\section*{Two-bias overlay: comments at the sine, the tangent and the straight line}

\paragraph{The statement.}
A model target has two pads. In each pad a resist grating of period $P$ lies above a copper grating of the same period. The $x$ axis runs across the lines, and $s$ is the shift of the resist grating relative to the copper grating, positive towards $+x$. The overlay $e$ is common to both pads. The designed biases are $+d$ and $-d$, so the shifts are
\begin{equation}
s_\pm = e \pm d .
\label{shift}
\end{equation}
The reading of a pad is the intensity of diffraction order $+1$ minus that of order $-1$, where order $+1$ has its in-plane wavevector along $+x$. The readings are called $A_+$ and $A_-$ after the sign of the bias. With
\begin{equation}
q=\frac{2\pi}{P},\qquad 0<d<\frac P4,\qquad |e|<\frac P4 ,
\label{range}
\end{equation}
and a signal that obeys
\begin{equation}
A_\pm = K\sin[q(e\pm d)],\qquad K\neq 0 ,
\label{sine}
\end{equation}
the overlay follows from
\begin{equation}
\tan(qe)=\tan(qd)\,\frac{A_+ + A_-}{A_+ - A_-} .
\label{tangent}
\end{equation}
The linear estimate is
\begin{equation}
e_{\rm L}=d\,\frac{A_+ + A_-}{A_+ - A_-} ,
\label{linear}
\end{equation}
and its error, defined as estimate minus true value, is to leading order
\begin{equation}
e_{\rm L}-e\simeq \frac{q^2}{3}\,e\,(e^2-d^2) .
\label{lead}
\end{equation}
The comments below derive each of these lines.

\paragraph{At the sine: where it comes from.}
Four premises lead to \eqref{sine}. The light falls at normal incidence and is polarised along the lines. Each grating has a mirror-symmetric profile. The light in order $m=\pm1$ is the sum of two waves, one diffracted once by the resist grating and one diffracted once by the copper grating. Each of these waves passes the other grating undiffracted.

A periodic profile $f(x)=\sum_m f_m e^{imqx}$ that is moved by $s$ becomes
\begin{equation}
f(x-s)=\sum_m f_m e^{-imqs}e^{imqx} .
\label{fourier}
\end{equation}
The shift therefore multiplies the resist wave in order $m$ by $e^{-imqs}$. It leaves the copper wave unchanged, because that wave crosses the resist grating undiffracted, through the coefficient with $m=0$.

At $s=0$ the whole arrangement is its own mirror image under $x\to-x$. This reflection exchanges the orders $+1$ and $-1$, so each grating sends the same complex amplitude into both. Let $a$ and $b$ be the moduli of the resist and copper waves, and let $\varphi$ be the phase of the copper wave relative to the resist wave at $s=0$. In units in which intensity is the squared modulus,
\begin{equation}
I_m=\left|a e^{-imqs}+b e^{i\varphi}\right|^2
=a^2+b^2+2ab\cos(\varphi+mqs) .
\label{intensity}
\end{equation}
The difference of the two orders is
\begin{equation}
I_{+1}-I_{-1}=2ab\,[\cos(\varphi+qs)-\cos(\varphi-qs)]
=-4ab\sin\varphi\,\sin(qs) .
\label{difference}
\end{equation}
This is $K\sin(qs)$ with $K=-4ab\sin\varphi$. Inserting \eqref{shift} gives \eqref{sine}. The requirement $K\ne0$ means that both waves are present and that $\varphi$ is not a multiple of $\pi$.

\paragraph{At the letter $K$: why it is the same in both pads.}
The factor $K$ contains $a$, $b$ and $\varphi$, and none of them depends on $s$. The pads are taken to have the same layers and profiles and to receive the same illumination. They then share $a$, $b$ and $\varphi$, and differ in $s$ alone. Two readings thus face two unknowns, $K$ and $e$.

\paragraph{At the sum and the difference.}
The addition theorem turns \eqref{sine} into
\begin{equation}
A_\pm=K\sin(qe)\cos(qd)\pm K\cos(qe)\sin(qd) .
\label{addition}
\end{equation}
Adding and subtracting the two readings separates the terms:
\begin{align}
S&\equiv A_+ + A_- = 2\sin(qe)\cos(qd)\,K,
\label{S}\\
D&\equiv A_+ - A_- = 2\cos(qe)\sin(qd)\,K .
\label{D}
\end{align}
The range \eqref{range} places $qe$ between $-\pi/2$ and $\pi/2$, and $qd$ between $0$ and $\pi/2$. Hence $\cos(qe)$, $\sin(qd)$ and $\cos(qd)$ are positive. Since $K\neq0$, also $D\neq0$, and the division is allowed:
\begin{equation}
\frac SD=\frac{\tan(qe)}{\tan(qd)} .
\label{ratio}
\end{equation}
Multiplication by $\tan(qd)$ gives \eqref{tangent}. No expansion in $e$ or $d$ has been made.

\paragraph{At the arctangent: which solution is meant.}
The tangent has period $\pi$, so \eqref{tangent} by itself fixes $e$ up to multiples of $P/2$. The readings share this ambiguity when the sign of $K$ is unknown. The replacement
\begin{equation}
e\to e+\frac P2,\qquad K\to -K
\label{ambiguity}
\end{equation}
adds $\pi$ to the argument of each sine and reverses its prefactor, which leaves $A_+$ and $A_-$ as they were. The premise $|e|<P/4$ selects one solution,
\begin{equation}
e=\frac1q\arctan\!\left[\tan(qd)\,\frac SD\right],
\label{arctan}
\end{equation}
with the arctangent between $-\pi/2$ and $\pi/2$.

\paragraph{At the lost amplitude.}
Equations \eqref{S} and \eqref{D} also return $K$. Division by the known factors gives $K\sin(qe)=S/(2\cos qd)$ and $K\cos(qe)=D/(2\sin qd)$. Squaring and adding,
\begin{equation}
K^2=\frac{S^2}{4\cos^2(qd)}+\frac{D^2}{4\sin^2(qd)} .
\label{amplitude}
\end{equation}
The sign of $K$ is that of $D$, because the other factors in \eqref{D} are positive.

\paragraph{At the signs.}
Exchanging the labels of the two orders reverses both readings. Then $S$ and $D$ both change sign, and $e$ stays the same. Exchanging the labels of the two pads leaves $S$ unchanged but reverses $D$, so the extracted $e$ changes sign. The sign of the overlay is therefore tied to the bias convention \eqref{shift}.

\paragraph{At the word ratio: what cancels and what stays.}
A common gain multiplies $S$ and $D$ alike and drops out of $S/D$. A common offset does not. If both readings contain an added constant $g$, then $S$ increases by twice $g$ while $D$ is unchanged. The value $e'$ that the tangent formula returns then obeys
\begin{equation}
\tan(qe')=\tan(qe)+\frac{g}{K\cos(qe)\cos(qd)} .
\label{offset}
\end{equation}
The premise $A(s)=K\sin(qs)$, which contains no constant term, is thus needed for \eqref{tangent}.

\paragraph{At the upper limit of the bias.}
At $d=P/4$ the readings are $A_\pm=\pm K\cos(qe)$. They are even in $e$, so the sign of the overlay cannot be recovered from them. In \eqref{tangent} the same loss appears as an infinite $\tan(qd)$ multiplied by $S=0$. The condition $d<P/4$ excludes this case.

\paragraph{At the linear estimate: what line is drawn.}
Regard the signal as a function of a continuous bias $\beta$ at fixed $e$, namely $K\sin[q(e+\beta)]$. Its zero within a quarter period of $\beta=0$ lies at $\beta=-e$. The two pads supply the points at $\beta=\pm d$. The straight line through them is
\begin{equation}
L(\beta)=\frac S2+\frac D2\,\frac{\beta}{d} ,
\label{secant}
\end{equation}
since $L(\pm d)=(S\pm D)/2=A_\pm$. It crosses zero at $\beta=-dS/D=-e_{\rm L}$. The linear estimate \eqref{linear} therefore replaces the zero of the sine by the zero of its secant.

\paragraph{At the error before any expansion.}
Insertion of \eqref{ratio} into \eqref{linear} gives
\begin{equation}
e_{\rm L}-e=d\,\frac{\tan(qe)}{\tan(qd)}-e .
\label{fullerror}
\end{equation}
At $e=0$ both terms vanish. At $e=\pm d$ the first term equals $\pm d$ and cancels the second. The secant shows why: at $e=d$ the reading $A_-$ is zero, so one of the two points that define the line is itself the zero sought. At $e=-d$ the same holds for $A_+$.

There are no further zeros in the range \eqref{range}. For $0<z<\pi/2$,
\begin{equation}
\frac{d}{dz}\,\frac{\tan z}{z}=\frac{2z-\sin 2z}{2z^2\cos^2 z}>0 ,
\label{monotone}
\end{equation}
because $\sin 2z<2z$ for positive $z$. Writing \eqref{fullerror} for $e>0$ as
\begin{equation}
e_{\rm L}-e=e\left[\frac{\tan(qe)/(qe)}{\tan(qd)/(qd)}-1\right]
\label{bracket}
\end{equation}
shows that the bracket is negative for $e<d$, zero for $e=d$ and positive for $e>d$. The error is odd in $e$, which settles negative overlays. The linear estimate is thus too small in magnitude when $|e|$ lies between $0$ and $d$, and too large in magnitude when $|e|$ exceeds $d$.

\paragraph{At the expansion: what is held fixed.}
Let $X=qe$ and $Y=qd$ tend to zero together at a fixed ratio. Both are then of first order in one small parameter $t$. Over a common denominator, \eqref{fullerror} reads
\begin{equation}
q(e_{\rm L}-e)=\frac{Y\tan X-X\tan Y}{\tan Y} .
\label{common}
\end{equation}
The series $\tan z=z+z^3/3+2z^5/15+O(z^7)$ is inserted in the numerator. The products $XY$ cancel, and what remains is
\begin{equation}
Y\tan X-X\tan Y=\frac{XY(X^2-Y^2)}{3}
+\frac{2XY(X^4-Y^4)}{15}+O(t^8) .
\label{numerator}
\end{equation}
Since $X^4-Y^4=(X^2-Y^2)(X^2+Y^2)$, the factor $X^2-Y^2$ comes out of both terms. The denominator contributes
\begin{equation}
\frac{1}{\tan Y}=\frac1Y\left[1-\frac{Y^2}{3}+O(t^4)\right] .
\label{denominator}
\end{equation}
The product of the two is
\begin{equation}
q(e_{\rm L}-e)=\frac{X(X^2-Y^2)}{3}
\left[1+\frac{2(X^2+Y^2)}{5}-\frac{Y^2}{3}+O(t^4)\right] .
\label{product}
\end{equation}
The second-order terms in the bracket combine to $(6X^2+Y^2)/15$. Division by $q$ gives
\begin{equation}
e_{\rm L}-e=\frac{q^2}{3}\,e(e^2-d^2)
\left[1+\frac{q^2(6e^2+d^2)}{15}+O(t^4)\right] ,
\label{series}
\end{equation}
whose leading term is \eqref{lead}. It has the same three zeros as the full error.

\paragraph{At a tempting shortcut.}
Suppose that $\tan(qe)$ is expanded to third order while $\tan(qd)$ is replaced by $qd$. The predicted error is then $q^2e^3/3$. This expression misses the zeros at $e=\pm d$, and for $0<|e|<d$ it has the wrong sign. The cubic term of $\tan(qd)$ contributes $-q^2ed^2/3$, which is of the same order in $t$. Its magnitude is $d^2/e^2$ times that of the term kept. Both tangents must be expanded to the same order.

\paragraph{At the largest error between the zeros.}
For $0<e<d$ the error is negative and vanishes at both ends. The derivative of \eqref{fullerror} with respect to $e$ is
\begin{equation}
\frac{d(e_{\rm L}-e)}{de}=\frac{qd}{\tan(qd)\cos^2(qe)}-1 .
\label{derivative}
\end{equation}
It increases with $e$ in this interval, so it has a single zero $e_*$, at which the error has its minimum:
\begin{equation}
\cos^2(qe_*)=\frac{qd}{\tan(qd)} .
\label{extremum}
\end{equation}
By \eqref{denominator} the right side is $1-(qd)^2/3$ up to fourth order. Hence $\sin^2(qe_*)\simeq(qd)^2/3$ and $e_*\simeq d/\sqrt3$. Insertion into \eqref{lead} gives
\begin{equation}
\max_{|e|\le d}|e_{\rm L}-e|\simeq\frac{2q^2d^3}{9\sqrt3} .
\label{worst}
\end{equation}
At fixed period this bound grows with the cube of the bias.

\paragraph{At a linear result already recorded.}
The ratio $S/D$ equals $e_{\rm L}/d$. A recorded linear estimate can therefore be converted without the original readings:
\begin{equation}
e=\frac1q\arctan\!\left[\frac{e_{\rm L}}{d}\tan(qd)\right] .
\label{convert}
\end{equation}
The conversion needs $P$ and $d$, but not $K$.

\paragraph{At the numbers: a resist-on-copper target.}
Take $P=500$ nm, $d=10$ nm and a true overlay $e=2$ nm. The signal amplitude $K$ is assumed to be 2\,\% of the incident intensity. The results are those of the model target defined above. The two angles are $qe=0.02513$ and $qd=0.1257$ in radians. Equation \eqref{sine} gives the readings, in per cent of the incident intensity,
\begin{equation}
A_+=0.3004512,\qquad A_-=-0.2007234 .
\label{readings}
\end{equation}
Their sum is 0.099728\,\% and their difference is 0.50117\,\%, so $S/D=0.19899$. The tangent formula \eqref{arctan} returns
\begin{equation}
e=2.0000\ \mathrm{nm},
\label{numtangent}
\end{equation}
while the linear formula \eqref{linear} returns
\begin{equation}
e_{\rm L}=1.9899\ \mathrm{nm} .
\label{numlinear}
\end{equation}
The linear estimate is too small by 10.12 pm. The leading term \eqref{lead} predicts a shortfall of 10.11 pm, and the two terms of \eqref{series} predict 10.12 pm. The shortcut that expands one tangent would predict an excess of 0.421 pm instead. For this bias, \eqref{extremum} places the largest error for $0<e<d$ at $e_*=5.78$ nm, where the linear estimate is too small by 20.3 pm.

The error $e_{\rm L}-e$ of the linear estimate is plotted against the true overlay $e$ for $P=500$ nm and $d=10$ nm, together with the error $q^2e^3/3$ predicted by the shortcut. The full error crosses zero at $e=0$ and at $e=\pm d$, whereas the shortcut vanishes only at $e=0$ and has the wrong sign for $0<|e|<d$.

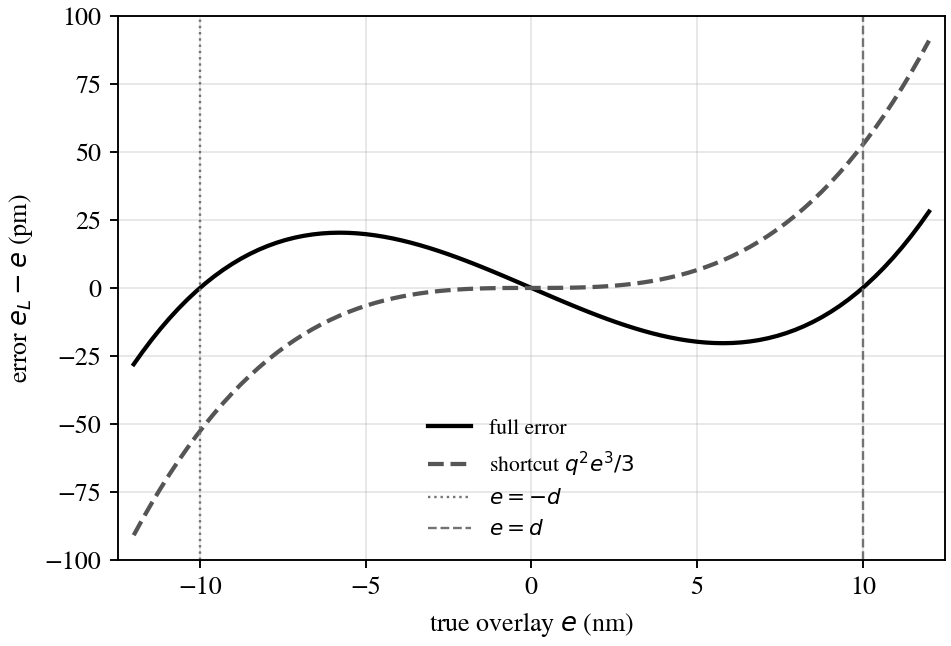

